## Does the ion-assisted desorption yield survive if the adsorption sites are not alike?

**Question.** I am modelling oxygen on a tungsten surface that is hit by Ar⁺ ions while O₂ refills the emptied sites. An ion removes $Y_0$ O atoms at full coverage and $Y_0q$ at coverage $q$. An O atom that arrives at an empty site stays with probability $s$. With $R$ the ratio of O-atom flux to ion flux, I get the steady yield per ion

$$y_0=\frac{Y_0}{1+Y_0/(sR)} .$$

My conditions are an O₂ pressure of 0.002 Pa at 300 K and an Ar⁺ current density of 10 A/m². I assume $Y_0=$ 0.8 and $s=$ 0.5.

Now suppose that half of the sites give up their O atom more easily than the average and half less easily, by an assumed fraction of 0.5 either way. $Y_0$ is measured at full coverage, so it is already the average over both kinds. Can I keep the formula and forget about the difference? If not, how wrong is it?

---

**Answer.** You can't keep it unchanged. Averaging $Y_0$ over the sites is right at full coverage, but in the steady state the easily emptied sites are also the emptier ones. If $V$ is the relative variance of the site yields and $q_0$ the coverage that your formula implies, the first correction is

$$y\simeq y_0\left[1-q_0(1-q_0)\,V\right].$$

For your model surface this lowers the yield by 6.24 %, and the full two-class calculation gives 6.63 %. The error in a $Y_0$ or $s$ extracted from a fit can be larger, as shown further down.

### Conventions

All yields count O atoms. An O₂ molecule brings two atoms, so

$$R=\frac{2\,\Gamma_{\mathrm{O_2}}}{\Gamma_i},$$

where $\Gamma_{\mathrm{O_2}}$ and $\Gamma_i$ are the fluxes of molecules and ions. The refilling is counted atom by atom: each arriving atom needs one empty site, and there is no condition that its partner also finds one. Each desorption event removes one O atom. Thermal desorption is left out of the model, and so is hopping between sites until the section that adds it.

### Where the assumption enters

Let there be $N$ sites per unit area. If they are all alike, a filled site is emptied at the rate $\Gamma_iY_0/N$, and an empty one is filled at the rate $s\,\Gamma_iR/N$. In the steady state the two flows are equal:

$$Y_0\,q_0=sR\,(1-q_0)\quad\Rightarrow\quad q_0=\frac{sR}{Y_0+sR}.$$

The yield is $y_0=Y_0q_0$, which is your formula.

The assumption sits in the product $Y_0q_0$. Give site $i$ its own removal rate $\Gamma_iY_i/N$, so that $Y_i$ is the full-coverage yield of a surface made entirely of such sites. Angle brackets denote the average over all sites. With $q_i$ the mean occupation of site $i$, the yield per ion is

$$y=\langle Y_iq_i\rangle .$$

Replacing this by $\langle Y_i\rangle\langle q_i\rangle$ requires that $Y_i$ and $q_i$ be uncorrelated. At full coverage they are, because every $q_i$ equals 1, and that is why $Y_0=\langle Y_i\rangle$. In the steady state each site has its own balance,

$$Y_iq_i=sR\,(1-q_i)\quad\Rightarrow\quad q_i=\frac{sR}{Y_i+sR},$$

and $q_i$ falls as $Y_i$ rises. The correlation is negative, so the true yield lies below the product of the averages.

This balance does not need neighbouring sites to be statistically independent. The filling and emptying rates of a site depend on its own occupation alone, so the equation for its mean occupation is closed. Two O atoms from one molecule may land close together without changing it.

### The correction

Write $Y_i=Y_0(1+\delta_i)$ with $\langle\delta_i\rangle=0$ and $\delta_i>-1$, and let $p=1-q_0=Y_0/(Y_0+sR)$. The denominator of the site yield becomes

$$Y_i+sR=(Y_0+sR)(1+p\,\delta_i),$$

so that

$$\frac{Y_iq_i}{y_0}=\frac{1+\delta_i}{1+p\,\delta_i}=1+q_0\,\delta_i-\frac{q_0\,p\,\delta_i^2}{1+p\,\delta_i}.$$

You can check the last step by multiplying out with $q_0+p=1$. On averaging, the linear term vanishes:

$$\frac{y}{y_0}=1-q_0(1-q_0)\left\langle\frac{\delta_i^2}{1+p\,\delta_i}\right\rangle .$$

No expansion has been made so far. Since $\delta_i>-1$ and $0<p<1$, the denominator is positive. Any spread in the site yields therefore lowers the steady yield, whatever the shape of the distribution.

For small spread the denominator tends to 1, and with $V=\langle\delta_i^2\rangle$ the first correction is

$$\boxed{\frac{y}{y_0}\simeq1-q_0(1-q_0)\,V}$$

The factor $q_0(1-q_0)$ has a simple reading:

- When $q_0\to1$, all sites are full. The ions sample every site equally, and the average $Y_0$ is the right one.
- When $q_0\to0$, nearly every arriving atom finds an empty site. The yield is set by the supply $sR$, whatever the values of $Y_i$.
- In between, the factor peaks at $q_0=1/2$, where it equals $1/4$. The first correction therefore never exceeds $V/4$.

### Your numbers

The O₂ flux follows from the kinetic theory of an ideal gas, and the ion flux from the current density of singly charged ions:

$$\Gamma_{\mathrm{O_2}}=\frac{P}{\sqrt{2\pi m k_BT}},\qquad \Gamma_i=\frac{J}{e}.$$

Here $m$ is the mass of an O₂ molecule, 31.998 amu. The fluxes are 5.38 × 10¹⁹ m⁻² s⁻¹ for O₂ and 6.24 × 10¹⁹ m⁻² s⁻¹ for Ar⁺. This gives $R=$ 1.72 and $sR=$ 0.862. The formula for identical sites then yields $q_0=$ 0.519 and $y_0=$ 0.415 O atoms per ion.

Your two classes have $\delta=\pm d$ with $d=$ 0.5, so $V=d^2=$ 0.250. For equal numbers of the two kinds the average can be done in closed form:

$$\frac{y}{y_0}=1-\frac{q_0(1-q_0)\,d^2}{1-p^2d^2}.$$

The yield drops to 0.387 O atoms per ion. The occupations show why. The easily emptied sites are filled to 0.418, the others to 0.683.

The mean coverage is 0.550, which is higher than $q_0$. The surface holds more oxygen and yet yields less of it per ion. Both follow from the same balance, $y=sR\,(1-\langle q_i\rangle)$: if less leaves, less has to be refilled, and fewer sites are empty.

Changing the O₂ pressure by a factor of ten either way, with everything else fixed, gives

| O₂ pressure (Pa) | $q_0$ | $y_0$ | loss, first correction (%) | loss, two classes in full (%) |
|---|---|---|---|---|
| 2 × 10⁻⁴ | 0.0972 | 0.0778 | 2.19 | 2.76 |
| 0.002 | 0.519 | 0.415 | 6.24 | 6.63 |
| 0.02 | 0.915 | 0.732 | 1.94 | 1.95 |

The loss is largest in the middle row. The first correction comes closest to the full result in the bottom row, because the neglected factor $1/(1-p^2d^2)$ approaches 1 as the surface fills up and $p$ shrinks.

The plot below shows both losses against the O₂ pressure, with the temperature and the ion current density as you gave them and $Y_0=$ 0.8, $s=$ 0.5 and $d=$ 0.5 held fixed. Your pressure lies close to the maximum of both curves, and the loss falls towards zero on either side. The first correction stays below the full result throughout, but the two merge at high pressure.

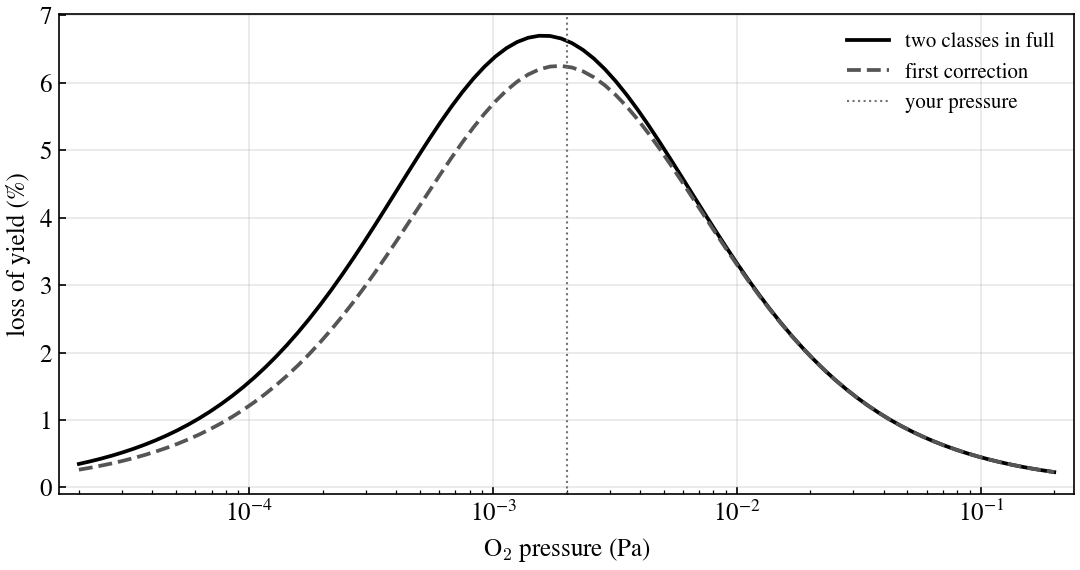

### Does the shape of the distribution matter?

Not in the first correction, which contains the variance alone. To see the effect beyond it, spread the site yields evenly over $-r<\delta<r$. The variance is then $r^2/3$, and $r=\sqrt3\,d$ reproduces the variance of your two classes. Averaging $(1+\delta)/(1+p\delta)$ over this interval gives

$$1-\frac{y}{y_0}=\frac{q_0}{p}\left[\frac{\operatorname{artanh}(pr)}{pr}-1\right].$$

With your values the loss is 6.99 %, compared with 6.63 % for two classes. Expanding the bracket to second order in $pr$ gives $p^2r^2/3$, and the boxed result returns.

### What if the refilling differs as well?

Let the sticking probability also vary, $s_i=s(1+\eta_i)$ with $\langle\eta_i\rangle=0$. The same algebra gives

$$\frac{y}{y_0}=1-q_0(1-q_0)\left\langle\frac{(\delta_i-\eta_i)^2}{1+p\,\delta_i+q_0\,\eta_i}\right\rangle .$$

To first order, $V$ is replaced by the variance of $\delta_i-\eta_i$. This sharpens the statement of the assumption. Your formula does not need identical sites. It needs the same ratio $Y_i/s_i$ on all of them, because then all occupations are equal and nothing is correlated with $Y_i$.

The opposite case is the harmful one. If the easily emptied sites are also the slowly refilled ones, with $\eta_i=-\delta_i$, the first correction is four times as large. For your spread it becomes 25.0 %, and the full calculation gives 25.0 %.

### What if the atoms hop?

Hopping moves atoms from fuller to emptier sites and so weakens the correlation. Return to uniform $s$, and let each O atom attempt jumps at a rate $\nu$ to a site chosen at random, succeeding if that site is empty. Forward and backward jumps between two sites have the same attempt rate. The blocking terms then cancel in the net flow, and site $i$ gains atoms at the rate $\nu(\langle q\rangle-q_i)$. With $h=\nu N/\Gamma_i$, the number of attempts in the time in which one ion arrives per site, the balance reads

$$sR\,(1-q_i)-Y_0(1+\delta_i)\,q_i+h\,(\langle q\rangle-q_i)=0 .$$

To first order in $\delta_i$, the occupation departs from $q_0$ by

$$\varepsilon_i=-\frac{Y_0\,q_0\,\delta_i}{Y_0+sR+h}.$$

Averaging the balance removes the hopping term and leaves $y=sR(1-\langle q\rangle)$. To second order, the yield is also $y=Y_0\langle q\rangle+Y_0\langle\delta_i\varepsilon_i\rangle$. Eliminating $\langle q\rangle$ gives

$$\frac{y}{y_0}\simeq1-\frac{Y_0\,q_0\,V}{Y_0+sR+h}.$$

For $h=0$ this is the boxed result. The correction is halved when $h=Y_0+sR$, which is 1.66 attempts in your case. It vanishes for $h\to\infty$, where all sites share one occupation. So your formula also holds for unequal sites if the atoms exchange places fast enough.

### The larger error: fitted parameters

Suppose you measure $y$ at several flux ratios and plot $1/y$ against $1/R$. For identical sites this is a straight line,

$$\frac1{y_0}=\frac1{Y_0}+\frac1{sR},$$

with intercept $1/Y_0$ and slope $1/s$. For unequal sites without hopping, and with uniform $s$, the first correction adds one term:

$$\frac1y\simeq\frac1{Y_0}+\frac1{sR}+\frac{V}{Y_0+sR}.$$

The line is now curved, and its two ends mislead in different ways.

**Low flux ratio.** Expanding the site yields for small $sR$ gives $y=sR-(sR)^2\langle1/Y_i\rangle+\dots$, and therefore

$$\frac1y=\frac1{sR}+\left\langle\frac1{Y_i}\right\rangle+\dots$$

The slope gives the correct $s$, but the intercept gives the harmonic mean of the site yields instead of $Y_0$. For two equal classes that mean is $Y_0(1-d^2)$. Your fit would report 0.600 instead of 0.8, an error of 25 %.

**High flux ratio.** Expanding for large $sR$ gives $y=Y_0-\langle Y_i^2\rangle/(sR)+\dots$, and therefore

$$\frac1y=\frac1{Y_0}+\frac{1+V}{sR}+\dots$$

Here the intercept is correct, but the slope yields $s/(1+V)$. Your fit would report a sticking probability of 0.400 instead of 0.5.

In both limits the relative error of the yield itself goes to zero, while the error of one fitted parameter does not. A fit can follow the data closely at one end and still return a wrong constant.

### So what should you do?

Keep $y_0$ as the starting point and multiply it by $1-q_0(1-q_0)V$. If you know the two classes, average the site yields directly:

$$y=\left\langle\frac{Y_i}{1+Y_i/(sR)}\right\rangle .$$

This is your own formula, applied to each kind of site before the average is taken. The sizes quoted here belong to the model with your assumed $Y_0$, $s$ and spread. They are not measured properties of oxygen on tungsten.